\section*{Kramers theorem for $N$ electrons}

\subsection*{Hamiltonian and statement}

Consider $N$ electrons of mass $m$ and charge $-e$ among fixed nuclei, with no magnetic field. States are antisymmetric functions of the positions and spin labels, and $\langle a|b\rangle$ is antilinear in $a$. We use the two-component Hamiltonian
\begin{equation}
H=\sum_{i=1}^{N}\left[\frac{\mathbf p_i^2}{2m}+V(\mathbf r_i)+\mathbf w_i\cdot\boldsymbol\sigma_i\right]+\sum_{i<j}\frac{e^2}{4\pi\varepsilon_0 r_{ij}},
\qquad
\mathbf w=\frac{\hbar}{4m^2c^2}\,\nabla V\times\mathbf p .
\label{eq:H}
\end{equation}
Here $\mathbf p=-i\hbar\nabla$, the $\sigma_k$ are the standard Pauli matrices, and $\mathbf w\cdot\boldsymbol\sigma$ is the spin--orbit coupling. The potential energy $V$ includes the nuclei and any static electric field, and needs no spatial symmetry. Unless stated otherwise, $V$ is real and $H$ is self-adjoint. A \emph{level} is an eigenvalue whose normalisable eigenfunctions span a space of finite dimension, and that dimension is its degeneracy.

\textbf{Theorem.} For odd $N$, every state is orthogonal to its time-reversed partner and every level of $H$ has even degeneracy. For even $N$, time reversal alone forces no degeneracy.

We derive the degeneracy statement twice, first with an antiunitary operator and then from the rank of a matrix. Both routes use the real matrix
\begin{equation}
u=-i\sigma_y=\begin{pmatrix}0&-1\\1&0\end{pmatrix},
\qquad u^{T}=u^{-1}=-u ,
\label{eq:u}
\end{equation}
for which direct multiplication gives, for $k=x,y,z$,
\begin{equation}
u\,\sigma_k^{*}\,u^{-1}=-\sigma_k ,
\qquad
\sigma_k^{T}=-u\,\sigma_k\,u^{-1}.
\label{eq:pauli}
\end{equation}

\subsection*{Route 1: the antiunitary operator}

\paragraph{Definition and symmetry.}
Let $C$ conjugate the wavefunction in the representation of positions and $\sigma_z$ labels, and let $u_i$ act on the spin of electron $i$. Time reversal is
\begin{equation}
K=UC,\qquad U=u_1u_2\cdots u_N .
\end{equation}
It is antilinear, and it commutes with permutations of the electrons, so it preserves antisymmetry. Conjugation leaves $\mathbf r$ unchanged and reverses $\mathbf p$, and Eq.~\eqref{eq:pauli} gives $K\boldsymbol\sigma_iK^{-1}=-\boldsymbol\sigma_i$. The kinetic, potential and repulsion terms are therefore unchanged. In the spin--orbit term both $\mathbf w$ and $\boldsymbol\sigma$ change sign, so
\begin{equation}
KH=HK .
\label{eq:comm}
\end{equation}

\paragraph{Two identities.}
Since $U$ is unitary,
\begin{equation}
\langle Ka|Kb\rangle=\langle Ua^{*}|Ub^{*}\rangle=\langle a^{*}|b^{*}\rangle=\langle b|a\rangle .
\label{eq:anti}
\end{equation}
Since $U$ is real and each $u_i^2=-1$,
\begin{equation}
K^2=UU^{*}=u_1^2\cdots u_N^2=(-1)^N .
\label{eq:square}
\end{equation}

\paragraph{Orthogonality.}
Put $b=Ka$ in Eq.~\eqref{eq:anti} and use Eq.~\eqref{eq:square}:
\begin{equation}
\langle Ka|a\rangle=\langle Ka|K^2a\rangle=(-1)^N\langle Ka|a\rangle .
\label{eq:orth}
\end{equation}
For odd $N$ this gives $\langle Ka|a\rangle=0$ for any state $a$. Equation~\eqref{eq:anti} with $b=a$ shows that $Ka$ has the same norm as $a$.

\paragraph{Counting for odd $N$.}
Let $Ha=Ea$ with $a$ normalised. Then $HKa=KEa=E^{*}Ka=E\,Ka$, because $E$ is real. The level thus contains the orthonormal \emph{Kramers pair} $a$, $Ka$.

Suppose that $n$ mutually orthogonal pairs have been found in the level, and call their span $S$. Because $K(Ka)=-a$, the operator $K$ maps $S$ onto itself. If $S$ is not the whole eigenspace, choose a normalised eigenvector $b$ of the level orthogonal to $S$. For every $s$ in $S$,
\begin{equation}
\langle Ks|Kb\rangle=\langle b|s\rangle=0 ,
\end{equation}
so $Kb$ is orthogonal to $S$ as well. It is also orthogonal to $b$, by Eq.~\eqref{eq:orth}, and we have $n+1$ pairs. The dimension is finite, so the construction ends with the eigenspace filled by pairs. The degeneracy is even.

\paragraph{Even $N$.}
Now $K^2=1$, and Eq.~\eqref{eq:orth} imposes no condition. For any eigenvector $a$, the vectors
\begin{equation}
a_+=a+Ka,\qquad a_-=i(a-Ka)
\end{equation}
satisfy $Ka_\pm=a_\pm$, and $a=(a_+-ia_-)/2$. The eigenspace is therefore spanned by $K$-invariant vectors. Their scalar products are real by Eq.~\eqref{eq:anti}, so Gram--Schmidt orthogonalisation yields an orthonormal $K$-invariant basis $a_1,\dots,a_d$. The perturbation $\sum_n\delta_n|a_n\rangle\langle a_n|$ with distinct real $\delta_n$ is Hermitian, commutes with $K$, and splits the level into $d$ distinct eigenvalues. Time reversal alone therefore protects no degeneracy.

\subsection*{Route 2: the rank of an antisymmetric matrix}

\paragraph{One-electron matrices.}
Take $M$ real orthonormal spatial orbitals $\phi_\mu$, each with both spin functions, and let $N\le 2M$. The one-electron part of Eq.~\eqref{eq:H} has the matrix
\begin{equation}
h=f\otimes 1_2+\sum_k w_k\otimes\sigma_k ,
\label{eq:h}
\end{equation}
where $f$ represents $\mathbf p^2/2m+V$ and $w_k$ represents the $k$th component of $\mathbf w$. We assume that the integrals exist and that surface terms vanish. Integration by parts then gives $f^T=f$. The sum $(w_k)_{\mu\nu}+(w_k)_{\nu\mu}$ is proportional to the $k$th component of
\begin{equation}
\int\nabla V\times\nabla(\phi_\mu\phi_\nu)\,d^3r=-\int\nabla\times(\phi_\mu\phi_\nu\nabla V)\,d^3r=0 ,
\end{equation}
so $w_k^T=-w_k$. With $j=1_M\otimes u$, the second relation of Eq.~\eqref{eq:pauli} gives
\begin{equation}
h^T=j\,h\,j^{-1}.
\label{eq:hT}
\end{equation}

\paragraph{The determinant basis.}
On the space of products of $N$ spin orbitals, transposing each one-electron term is the same as conjugating it with $j^{\otimes N}$, by Eq.~\eqref{eq:hT}. The repulsion obeys the same rule: its matrix is symmetric because the orbitals are real, and it commutes with $j^{\otimes N}$ because it does not act on spin.

Let the columns of a real matrix $P$ be the $D=\binom{2M}{N}$ normalised Slater determinants, written in the product basis. Restrict each matrix $X$ to $P^TXP$, and call the restricted Hamiltonian $\mathsf H$ and the restriction of $j^{\otimes N}$ $J$. Restriction preserves transposes because it uses $P$ and $P^T$. It preserves products of these matrices because they commute with permutations, and hence with the antisymmetriser $PP^T$. Using $j^T=j^{-1}=-j$ we obtain
\begin{equation}
\mathsf H^T=J\,\mathsf H\,J^{-1},\qquad J^TJ=1,\qquad J^T=(-1)^NJ .
\label{eq:HT}
\end{equation}
For any complex number $\lambda$ define $A(\lambda)=J(\mathsf H-\lambda)$. Then
\begin{equation}
A^T=(\mathsf H^T-\lambda)J^T=J(\mathsf H-\lambda)J^{-1}J^T=(-1)^NA .
\label{eq:A}
\end{equation}

\paragraph{Lemma: an antisymmetric matrix has even rank.}
The zero matrix has rank zero. Any other antisymmetric matrix has a nonzero off-diagonal element $\eta$, and the same permutation of rows and columns brings it to the form
\begin{equation}
\begin{pmatrix}B&G\\-G^T&F\end{pmatrix},\qquad
B=\begin{pmatrix}0&\eta\\-\eta&0\end{pmatrix},\qquad F^T=-F .
\end{equation}
Block elimination with the invertible $B$ preserves the rank and leaves the diagonal blocks $B$ and $F'=F+G^TB^{-1}G$. The matrix $F'$ is antisymmetric, since $F$ and $B^{-1}$ are, and it has two rows fewer than the original. The rank is $2+\operatorname{rank}F'$, and induction on the size proves the lemma.

\paragraph{Counting for odd $N$.}
By Eq.~\eqref{eq:HT}, $J$ is antisymmetric and invertible, so its rank $D$ is even. By Eq.~\eqref{eq:A}, $A(E)$ is antisymmetric and has even rank too. Since $J$ is invertible, $A(E)$ and $\mathsf H-E$ have the same kernel. The degeneracy of an eigenvalue $E$,
\begin{equation}
\dim\ker(\mathsf H-E)=D-\operatorname{rank}A(E),
\end{equation}
is a difference of two even numbers and is therefore even.

The determinant of an antisymmetric matrix of even size is the square of its Pfaffian, a polynomial in its entries. Hence
\begin{equation}
\det(\mathsf H-\lambda)=\left[\frac{\operatorname{Pf}A(\lambda)}{\operatorname{Pf}J}\right]^2 ,
\label{eq:pf}
\end{equation}
and every root of the characteristic polynomial has even multiplicity. For $M=2$ and $N=1$ the bracket is $(f_{11}-\lambda)(f_{22}-\lambda)-f_{12}^2+\sum_k(w_k)_{12}^2$.

\paragraph{Even $N$.}
Here $A$ is symmetric and the lemma does not apply. For a counterexample, switch off the repulsion and the $w_k$, and take a real $f$ with distinct eigenvalues. Doubly filling its lowest $N/2$ orbitals gives a nondegenerate ground level. Eigenvalues depend continuously on the matrix entries, so this level stays nondegenerate when both interactions are restored with sufficiently small strength.

\subsection*{Example: Cu$^{2+}$ in a distorted oxide site}

We model a Cu$^{2+}$ ion in an oxide dielectric by nine electrons in five $d$ orbitals with a common radial function. Their angular factors are, in order,
\begin{equation}
\frac{2z^2-x^2-y^2}{2\sqrt3},\quad xz,\quad yz,\quad xy,\quad \frac{x^2-y^2}{2}.
\end{equation}
All site parameters are assumed, and the results belong to this model. The diagonal elements of $f$ are 1.0 eV, 0, 0.2 eV, 0.5 eV and 2.0 eV. The distortion, together with any static electric field, is represented by giving every off-diagonal element the value 0.05 eV. The spin--orbit matrices are $w_k=\zeta l_k/2$, with an assumed $\zeta$ of 0.1 eV and $\mathbf l=-i\,\mathbf r\times\nabla$. In real orbitals the $l_k$ are imaginary and antisymmetric, so $h$ is Hermitian and obeys Eq.~\eqref{eq:hT}.

The ten determinants span a single $^2D$ term, on which the rotationally invariant repulsion is a constant that we drop. Label each determinant by the spin orbital annihilated from the full shell. In this basis
\begin{equation}
\mathsf H=(\operatorname{tr}h)\,1-h^T .
\end{equation}
Numerical diagonalisation gives the following ten eigenvalues, in ascending order and measured from the lowest.

\begin{center}
\begin{tabular}{ccc}
Pair & First eigenvalue (eV) & Second eigenvalue (eV)\\
\hline
1 & 0 & 0\\
2 & 0.9929 & 0.9929\\
3 & 1.5026 & 1.5026\\
4 & 1.8288 & 1.8288\\
5 & 2.0581 & 2.0581
\end{tabular}
\end{center}

Each of the five levels is twofold. With eight electrons in the same site and the repulsion switched off, the lowest state has both holes in the highest pair of $h$. This state is nondegenerate and lies 0.993 eV below the next level.

\subsection*{What each route assumes}

\paragraph{Route 1.}
It assumes an antiunitary $K$ with $K^2=-1$ that preserves the domain of $H$ and commutes with it. The counting also needs a real eigenvalue and an eigenspace of finite dimension. No orbital basis enters, so the conclusion applies to the levels of the operator $H$ itself. The route constructs the partner state, and its orthogonality relation, Eq.~\eqref{eq:orth}, holds without any Hamiltonian.

\paragraph{Route 2.}
It assumes a finite basis in which Eq.~\eqref{eq:HT} holds, and its conclusion concerns the matrix $\mathsf H$. A truncated set of determinants qualifies if $J$ maps its span onto itself. For odd $N$ a single determinant does not qualify, since an antisymmetric $1\times1$ matrix is zero. Hermiticity was not used in the counting, so the even degeneracy and Eq.~\eqref{eq:pf} also hold for a complex potential $V$. In that case Route 1 loses Eq.~\eqref{eq:comm}, because $K$ turns $V$ into $V^{*}$.

\paragraph{Both routes.}
Both need odd $N$ and the absence of a magnetic field. With the spin $g$ factor set to 2, a field $B_z$ adds to $h$ the linear Zeeman term $Z=\mu_BB_z(l_z+\sigma_z)$, where $\mu_B$ is the Bohr magneton. It satisfies
\begin{equation}
KZK^{-1}=-Z,\qquad Z^T=-jZj^{-1},
\end{equation}
and so violates both Eq.~\eqref{eq:comm} and Eq.~\eqref{eq:hT}. In the Cu$^{2+}$ model, diagonalising with this term at 1 T splits the lowest pair by 0.145 meV.

The field $B_z$ is varied in the figure, which shows the splitting of each of the five Kramers pairs of the Cu$^{2+}$ model, with $\zeta$ held at 0.1 eV and the off-diagonal elements of $f$ at 0.05 eV. At zero field every splitting vanishes, despite the distortion and the spin--orbit coupling. The field opens all five pairs, linearly in $B_z$ over this range and with a slope that depends on the pair.

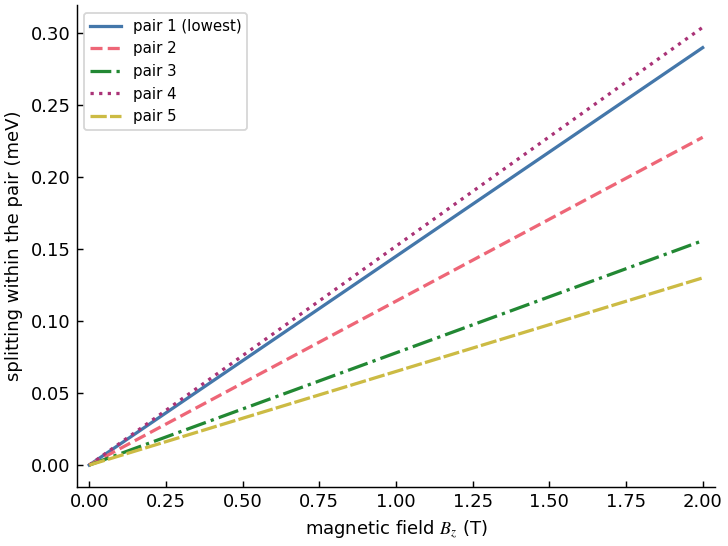

